\textbf{Question.} A one-stage thermoelectric cooler holds an HgCdTe detector stage at $T_c=240$ K, with its sink at $T_h=295$ K. I assume a figure of merit $Z=0.0025$ K$^{-1}$ and reset the current for the highest coefficient of performance (COP) after every change. What happens to the COP if

(a) the sink warms by 5 K,
(b) the detector stage is allowed to run 5 K warmer,
(c) $Z$ rises by 10 percent, or
(d) the legs are made twice as long?

And does the heating COP follow?

\textbf{Answer.} Take a couple with constant Seebeck coefficient $\alpha>0$, resistance $R$ and thermal conductance $K$, without contact losses. Let half the Joule heat reach each end. With $\Delta T=T_h-T_c$, the heat removed from the stage and the input power are
\begin{equation}
Q_c=\alpha I T_c-\tfrac12 I^2R-K\Delta T,\qquad W=\alpha I\Delta T+I^2R .
\end{equation}

\textbf{Signs, by reasoning.} Compare at fixed current.

(a) A warmer sink lowers $Q_c$ and raises $W$. Every current that still cools does so with a lower COP, so the maximum falls.

(b) A warmer stage raises $Q_c$ and lowers $W$, so the maximum rises.

(c) Let $Z=\alpha^2/(RK)$ rise through a smaller $K$. Then $Q_c$ rises at unchanged $W$, and the maximum rises.

(d) Longer legs double $R$ and halve $K$. At half the current, $Q_c$ and $W$ both halve, so the maximum COP stays put. Each couple then lifts half the heat.

Does the order found at fixed current carry over to the maxima? The COP is plotted against current, in units of the best current $I_0$ before any change, for the starting case ($T_c=240$ K, $T_h=295$ K, $Z=0.0025$ K$^{-1}$) and for changes (a) to (c) made one at a time, with $\alpha$ and $R$ held fixed. Curve (a) lies below the starting curve and curves (b) and (c) above it at every current shown, and the peaks keep this order although (a) moves its peak to a higher current and (b) and (c) move theirs to lower ones.

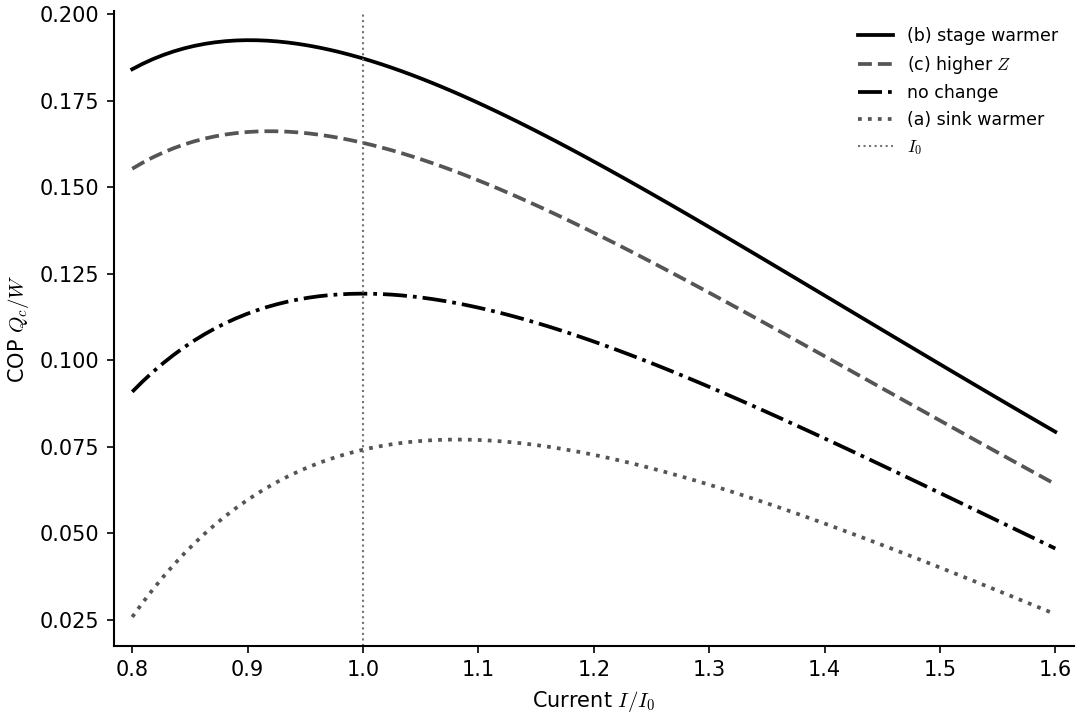

\textbf{The maximum.} Put $I=y\,\alpha\Delta T/R$, $T_m=(T_h+T_c)/2$ and $M=\sqrt{1+ZT_m}$. The slope of $\phi=Q_c/W$ in $y$ has the sign of $(1+y)^2-M^2y^2$, which is positive up to $y=1/(M-1)$ and negative beyond. Hence
\begin{equation}
I=\frac{\alpha\Delta T}{R(M-1)},\qquad
\phi_{\max}=\frac{T_c}{\Delta T}\,\frac{M-T_h/T_c}{M+1},
\end{equation}
with cooling if $M>T_h/T_c$. This depends on the couple through $Z$ alone, so (c) holds however $Z$ is raised. Here $M=1.292$ and $\phi_{\max}=0.119$.

\textbf{Sizes.} At the optimum, retuning the current does not alter $\phi$ to first order, so $\delta\ln\phi=\delta Q_c/Q_c-\delta W/W$ at fixed $I$. Define the ratio of heat leak to heat removed,
\begin{equation}
s=\frac{K\Delta T}{Q_c}=\frac{(M-1)T_m}{M(MT_c-T_h)} .
\end{equation}
Since $\alpha I\Delta T/W=(M-1)/M$,
\begin{align}
\frac{\partial\ln\phi_{\max}}{\partial T_h}&=-\frac{1}{\Delta T}\left[s+\frac{M-1}{M}\right],\\
\frac{\partial\ln\phi_{\max}}{\partial T_c}&=\frac{1}{\Delta T}\left[s+\frac{M-1}{M}\left(1+\frac1{\phi_{\max}}\right)\right],\\
\frac{\partial\ln\phi_{\max}}{\partial\ln Z}&=s .
\end{align}
In this model $s=4.02$: the leak exceeds the heat removed, so a small relative change in the leak makes a larger one in $Q_c$.

The table sets these slopes, multiplied by the step, beside the change found by inserting the new values in $\phi_{\max}$.

\begin{tabular}{lcccc}
Change & Slope estimate & Full change & New $\phi_{\max}$ & Heating COP\\
\hline
(a) sink warmer & $-38.6$\% & $-35.4$\% & 0.0771 & 1.08\\
(b) stage warmer & $+55.8$\% & $+61.4$\% & 0.193 & 1.19\\
(c) higher $Z$ & $+40.2$\% & $+39.4$\% & 0.166 & 1.17\\
(d) longer legs & 0 & 0 & 0.119 & 1.12
\end{tabular}

\textbf{Heating.} The sink receives $Q_h=Q_c+W$, so the heating COP is $Q_h/W=\phi+1$. It peaks at the same current and shifts by the same absolute amount, which is a smaller fraction of its value.